\section{Hopping and repulsion from the energies of a Hubbard plaquette}

\subsection{Model, data and question}

A checkerboard array of identical quantum dots in a semiconductor is modelled as a set of four-site Hubbard squares. The hopping between squares is set to zero, so that each square, or plaquette, is an independent four-site ring. Its sites are numbered $1,2,3,4$ in cyclic order, with site $5$ the same as site $1$, and its Hamiltonian is
\begin{equation}
H=T+U\sum_{i=1}^{4}n_{i\uparrow}n_{i\downarrow},\qquad
T=-t\sum_{i=1}^{4}\sum_{\sigma}\left(c^\dagger_{i\sigma}c_{i+1,\sigma}+c^\dagger_{i+1,\sigma}c_{i\sigma}\right),
\label{eq:H}
\end{equation}
with $t>0$ and $U>0$. The zero of energy is the one-electron level of an isolated dot, and $E_N$ denotes the ground-state energy with $N$ electrons on the plaquette.

Two energies are given. They were made up for this exercise and rounded as data are:
\begin{equation}
q\equiv -E_2,\qquad w\equiv E_4-E_2 .
\end{equation}
The first is the energy released when two electrons enter the empty plaquette, 0.702 meV. The second is the energy required to add two more, 0.217 meV. Each has a standard deviation $\sigma$ of 0.002 meV, rounding included, and the two errors are independent. The task is to find $t$ and $U$, to carry the errors through, and to decide whether two holes bind on one plaquette.

\subsection{The half-filled ring}

Define the creation operators of a doubly occupied site and of a singlet pair on two sites,
\begin{equation}
d_i=c^\dagger_{i\uparrow}c^\dagger_{i\downarrow},\qquad
P_{ij}=c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}+c^\dagger_{j\uparrow}c^\dagger_{i\downarrow}=P_{ji}\quad(i\ne j).
\end{equation}
They all commute with one another. Anticommuting the fermion operators gives, for distinct $i,j,k$,
\begin{equation}
P_{ij}P_{ik}=-d_iP_{jk},\qquad P_{ij}^2=-2d_id_j,\qquad d_iP_{ij}=0 .
\label{eq:prod}
\end{equation}
Commutation with $T$ moves one electron of a pair at a time. With $X=P_{13}+P_{24}$,
\begin{equation}
\begin{aligned}
[T,d_i]&=-t\,(P_{i,i+1}+P_{i-1,i}),\\
[T,P_{i,i+1}]&=-t\,(X+2d_i+2d_{i+1}),\\
[T,P_{13}]=[T,P_{24}]&=-t\,(P_{12}+P_{23}+P_{34}+P_{41}).
\end{aligned}
\label{eq:comm}
\end{equation}

Now take three four-electron singlets with zero, one and two doubly occupied sites, each operator acting on the empty plaquette:
\begin{equation}
\begin{aligned}
\Phi_0&=P_{12}P_{34}-P_{23}P_{41},\\
\Phi_1&=(d_1+d_2)P_{34}+(d_3+d_4)P_{12}-(d_2+d_3)P_{41}-(d_4+d_1)P_{23},\\
\Phi_2&=d_2d_3+d_4d_1-d_1d_2-d_3d_4 .
\end{aligned}
\label{eq:phi}
\end{equation}
Equation~\eqref{eq:comm} applied to $\Phi_0$ gives
\begin{equation}
T\Phi_0=-t\left[X(P_{12}+P_{34}-P_{23}-P_{41})+2\Phi_1\right].
\end{equation}
By \eqref{eq:prod}, $XP_{12}=-d_1P_{23}-d_2P_{41}$, and the other three products follow by rotation. Their signed sum is $\Phi_1$, so $T\Phi_0=-3t\,\Phi_1$.

In $T\Phi_1$, the first two terms of $\Phi_1$ produce
\begin{equation}
-t\left[4P_{12}P_{34}+4(d_1+d_2)(d_3+d_4)\right].
\end{equation}
The states with one doubly occupied site have dropped out: the products of neighbouring bonds give $-(d_2+d_4)P_{13}-(d_1+d_3)P_{24}$, which cancels $(d_1+d_2+d_3+d_4)X$. The last two terms of $\Phi_1$ give the rotated expression with the opposite sign. A direct application of \eqref{eq:comm} to $\Phi_2$ completes the set:
\begin{equation}
\begin{aligned}
H\Phi_0&=-3t\,\Phi_1,\\
H\Phi_1&=U\Phi_1-4t\,(\Phi_0+\Phi_2),\\
H\Phi_2&=2U\Phi_2-t\,\Phi_1 .
\end{aligned}
\label{eq:closed}
\end{equation}
The three states therefore span an invariant subspace, and the energies in it obey
$E(E-U)(E-2U)-12t^2(E-2U)-4t^2E=0$, or
\begin{equation}
E^3-3UE^2+(2U^2-16t^2)E+24t^2U=0 .
\label{eq:cubic4}
\end{equation}

Set $E=-p$ with $p>0$. The coefficients of $p^3+3Up^2+(2U^2-16t^2)p-24t^2U$ change sign once, whatever the sign of the linear term. By Descartes' rule \eqref{eq:cubic4} has exactly one negative root, which is its lowest. For $U\to0$ insert $E=-4t+\kappa U$; the terms linear in $U$ require $32\kappa-24=0$. For $U/t\to\infty$ the terms $2U^2E$ and $24t^2U$ balance. Hence
\begin{equation}
E\to-4t+\tfrac34U\quad(U\to0),\qquad E\to-\frac{12t^2}{U}\quad(U/t\to\infty).
\label{eq:limits}
\end{equation}

It remains to show that this root is $E_4$. At large $U/t$, second-order perturbation theory in $t$ gives the Heisenberg Hamiltonian
\begin{equation}
H_{\rm eff}=J\sum_{i=1}^4\left(\mathbf S_i\cdot\mathbf S_{i+1}-\tfrac14\right),\qquad J=\frac{4t^2}{U}.
\end{equation}
The sum of the spin products equals $(\mathbf S_1+\mathbf S_3)\cdot(\mathbf S_2+\mathbf S_4)$. Its lowest value, $-2$, belongs to a single state, the singlet of two spins $1$; the next value is $-1$. The lowest energy is thus $-3J=-12t^2/U$, separated from the next by $J$. It agrees with \eqref{eq:limits}, so the ground state lies in the span of \eqref{eq:phi} when $U/t$ is large. Lieb's theorem for a connected bipartite lattice with equal sublattices, half filling and $U>0$ states that the ground state is a unique singlet. Its symmetry character can then not change as $U$ varies continuously. Neither can it leave the invariant span, because the projector on a unique ground state is continuous and its weight in the span is either zero or one. The negative root of \eqref{eq:cubic4} is $E_4$ for every $U>0$.

\subsection{Two electrons and the d-wave selection rule}

For $N=2$ the states $c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}|0\rangle$ are connected by hopping, and all off-diagonal elements of $H$ between them are $-t$ or zero. By the Perron--Frobenius theorem the ground state is unique with positive coefficients. It is therefore unchanged by every symmetry of the square and by the exchange $i\leftrightarrow j$, which makes it a singlet. It is a combination of
\begin{equation}
\chi_0=\sum_i d_i,\qquad \chi_1=\sum_iP_{i,i+1},\qquad \chi_2=X,
\end{equation}
again acting on the empty plaquette. From \eqref{eq:comm},
\begin{equation}
H\chi_0=U\chi_0-2t\chi_1,\quad H\chi_1=-4t(\chi_0+\chi_2),\quad H\chi_2=-2t\chi_1,
\end{equation}
so that the two-electron energies obey
\begin{equation}
E^3-UE^2-16t^2E+8t^2U=0 .
\label{eq:cubic2}
\end{equation}
With $E=-q$ the coefficients of $q^3+Uq^2-16t^2q-8t^2U$ change sign once. The single negative root is $E_2$.

The two ground states differ in symmetry. Let the $x$ axis be parallel to bond $12$ and the $y$ axis to bond $23$. The rotation $1\to2\to3\to4\to1$ reverses the sign of each state in \eqref{eq:phi}. The reflection $1\leftrightarrow2$, $3\leftrightarrow4$ leaves each unchanged, and the diagonal reflection $2\leftrightarrow4$ reverses each. These are the characters of $x^2-y^2$, the representation $B_{1g}$, while the two-electron ground state belongs to $A_{1g}$. Both are spin singlets. A pair-creation operator of definite symmetry can thus have a matrix element between them only if it is a spin singlet of $B_{1g}$ symmetry.

The operator
\begin{equation}
\Delta_d^\dagger=P_{12}-P_{23}+P_{34}-P_{41}
\end{equation}
does connect them. Write the two-electron ground state as $\alpha\chi_0+\beta\chi_1+\gamma\chi_2$ with $\alpha,\beta,\gamma>0$. The products \eqref{eq:prod} give
\begin{equation}
\Delta_d^\dagger(\alpha\chi_0+\beta\chi_1+\gamma\chi_2)=(\alpha+\gamma)\Phi_1+2\beta(\Phi_0+\Phi_2).
\end{equation}
In the four-electron ground state $x_0\Phi_0+x_1\Phi_1+x_2\Phi_2$, equation \eqref{eq:closed} requires $E_4x_0=-4tx_1$ and $(E_4-2U)x_2=-4tx_1$. As $E_4<0$, all three coefficients have the same sign. The $\Phi_k$ are mutually orthogonal, since they differ in the number of doubly occupied sites. The overlap is a sum of three terms of equal sign and cannot vanish.

\subsection{Inversion}

Let $p=-E_4=q-w$. Both cubics are linear in $t^2$:
\begin{equation}
t^2=\frac{q^2(q+U)}{8(2q+U)},\qquad
t^2=\frac{p(p+U)(p+2U)}{8(2p+3U)} .
\label{eq:t2}
\end{equation}
Equating them removes $t$. In the ratios $r=p/q=1-w/q$ and $y=U/q$ the condition becomes
\begin{equation}
2r\,y^3+(3r^2+4r-3)\,y^2+(r^3+6r^2-2r-3)\,y-2r(1-r^2)=0 .
\label{eq:y}
\end{equation}

For $0<r<1$ this equation has exactly one positive root. Its first coefficient is positive and its last is negative, so more than one sign change would need a negative coefficient of $y^2$ together with a positive coefficient of $y$. The coefficient of $y^2$ grows with $r$ and equals $1$ at $r=2/3$; if it is negative, then $r<2/3$. In that case $r^3+6r^2<80/27<3$, and the coefficient of $y$ is negative. One sign change remains. Since a negative energy is automatically the lowest root of its cubic, no further check of branches is needed: the data fix $t$ and $U$ uniquely whenever $0<w<q$.

The data give $r=$ 0.6909 and $y=$ 0.8551. The first form in \eqref{eq:t2} then yields
\begin{itemize}
\item $t=$ 0.2001 meV,
\item $U=yq=$ 0.600 meV,
\item $u\equiv U/t=$ 3.00.
\end{itemize}

\subsection{Propagation of errors}

By the Hellmann--Feynman theorem $D_N=\partial E_N/\partial U$ is the mean number of doubly occupied sites. Implicit differentiation of \eqref{eq:cubic2} and \eqref{eq:cubic4} gives
\begin{equation}
D_2=\frac{q^2-8t^2}{3q^2+2Uq-16t^2},\qquad
D_4=\frac{3p^2+4Up-24t^2}{3p^2+6Up+2U^2-16t^2}.
\label{eq:D}
\end{equation}
At the estimate $D_2=$ 0.103 and $D_4=$ 0.359.

Each energy is $t$ times a function of $u$ alone, whose derivative is $D_N$. Small changes therefore satisfy
\begin{equation}
\delta q=\frac{q}{t}\,\delta t-tD_2\,\delta u,\qquad
\delta p=\frac{p}{t}\,\delta t-tD_4\,\delta u,\qquad
\delta p=\delta q-\delta w .
\end{equation}
Solving for the parameters, with $K=qD_4-pD_2$,
\begin{equation}
\begin{aligned}
\delta t&=\frac{t}{K}\left[(D_4-D_2)\,\delta q+D_2\,\delta w\right],\\
\delta u&=\frac{1}{tK}\left[q\,\delta w-w\,\delta q\right],\\
\delta U&=\frac{1}{K}\left[\left(U(D_4-D_2)-w\right)\delta q+(q+UD_2)\,\delta w\right].
\end{aligned}
\label{eq:errors}
\end{equation}
The last line is $\delta U=u\,\delta t+t\,\delta u$. The common denominator $K$ measures how differently the two energies respond to $u$; here it is 0.202 meV.

For independent errors of equal standard deviation $\sigma$, squaring and averaging gives
\begin{equation}
\begin{aligned}
\sigma_t&=\frac{t\sigma}{K}\sqrt{(D_4-D_2)^2+D_2^2},\qquad
\sigma_u=\frac{\sigma}{tK}\sqrt{q^2+w^2},\\
\sigma_U&=\frac{\sigma}{K}\sqrt{\left(U(D_4-D_2)-w\right)^2+(q+UD_2)^2}.
\end{aligned}
\end{equation}
The numerical values are
\begin{itemize}
\item $\sigma_t=$ 5.5 × 10⁻⁴ meV,
\item $\sigma_U=$ 0.0076 meV,
\item $\sigma_u=$ 0.036.
\end{itemize}
The errors of $t$ and $U$ come from the same two data and are correlated. Their covariance is
\begin{equation}
\mathrm{cov}(t,U)=\frac{t\sigma^2}{K^2}\left[(D_4-D_2)\left(U(D_4-D_2)-w\right)+D_2(q+UD_2)\right],
\end{equation}
and the correlation coefficient is 0.29. The formula for $\sigma_u$ contains this correlation already, because it was obtained from the data and not from $\sigma_t$ and $\sigma_U$.

The variance of $u$ splits into a part from $w$ and a part from $q$ in the ratio $q^2:w^2$. The part from $w$ is 91.3 per cent of the total, so a better value of the second pair-addition energy improves $U/t$ the most.

The linear formula can be tested by solving \eqref{eq:y} again with shifted data. Raising $w$ by $\sigma$ and lowering $q$ by $\sigma$ adds the two contributions to $\delta u$. The full solution then moves by 0.0457, and \eqref{eq:errors} predicts 0.0454.

\subsection{Consequence for pair binding}

Two half-filled plaquettes from which two electrons are removed can hold three electrons each, or two and four. The pair-binding energy
\begin{equation}
\Delta_b=2E_3-E_2-E_4
\label{eq:bind}
\end{equation}
is positive if the second arrangement is lower, that is, if both holes sit on the same plaquette.

The energy $E_3$ follows from the sector with two up electrons and one down electron, which contains a member of every three-electron spin multiplet. Let $h^{(1)}$ and $h^{(2)}$ be the matrices of the hopping term for one and for two electrons of equal spin, with $4$ and $6$ basis states, and let $n_i^{(1)}$ and $n_i^{(2)}$ be the corresponding occupation matrices. Then $E_3$ is the lowest eigenvalue of the $24\times24$ matrix
\begin{equation}
H_3=h^{(2)}\otimes 1+1\otimes h^{(1)}+U\sum_{i=1}^4 n_i^{(2)}\otimes n_i^{(1)} .
\end{equation}

Diagonalisation at three values of $u$ in the range allowed by the data gives
\begin{center}
\begin{tabular}{lcc}
 & $u$ & $\Delta_b/t$\\
\hline
estimate minus $2\sigma_u$ & 2.93 & 0.0371\\
estimate & 3.00 & 0.0363\\
estimate plus $2\sigma_u$ & 3.07 & 0.0355
\end{tabular}
\end{center}
All three binding energies are positive. The same calculation gives a positive $\Delta_b$ at $u=$ 4.5 and a negative one at $u=$ 4.7. Since the eigenvalues are continuous in $u$, the binding energy passes through zero between these two values. The inferred $u$ lies below the lower of them by 41 standard deviations.

$u=U/t$ runs from 0 to 6 in the figure, which shows the pair-binding energy $\Delta_b$ in units of $t$, with the estimate $u=$ 3.00 marked. The curve rises from zero to a maximum below the estimate, then falls and changes sign between $u=$ 4.5 and $u=$ 4.7.

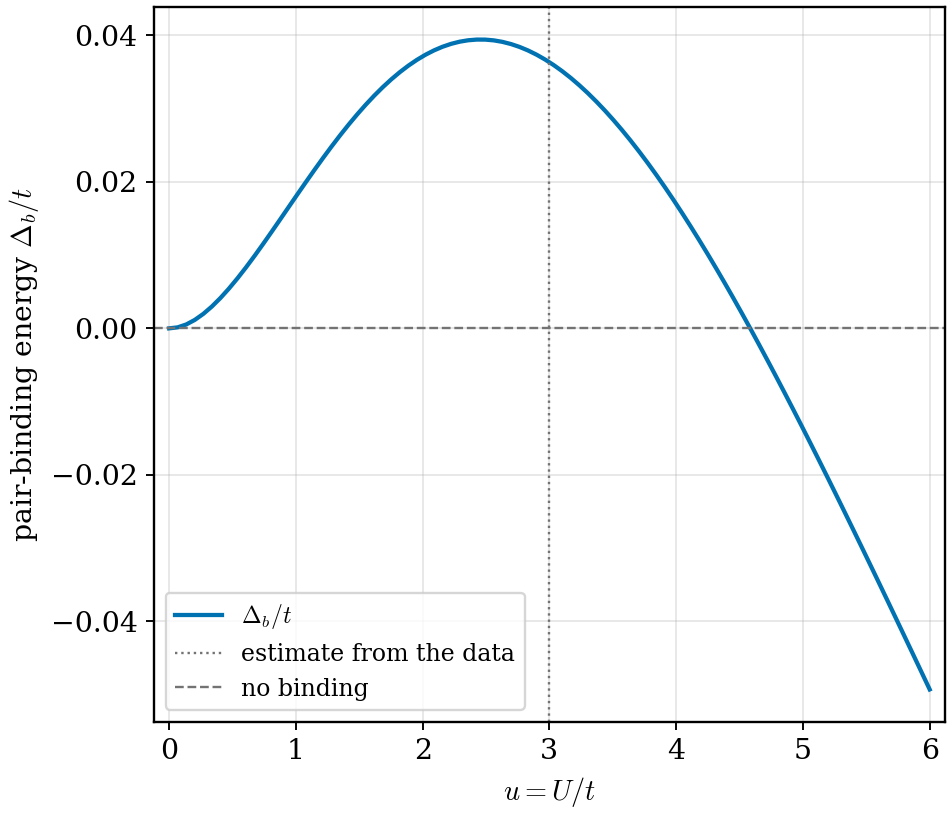

The two energies therefore place the model plaquette on the pair-binding side of this sign change, without a measurement of $E_3$. The bound pair of holes has the symmetry derived above: filling it with two electrons takes the $A_{1g}$ ground state to the $B_{1g}$ ground state, and the pair operator that does so is a singlet of $d_{x^2-y^2}$ form.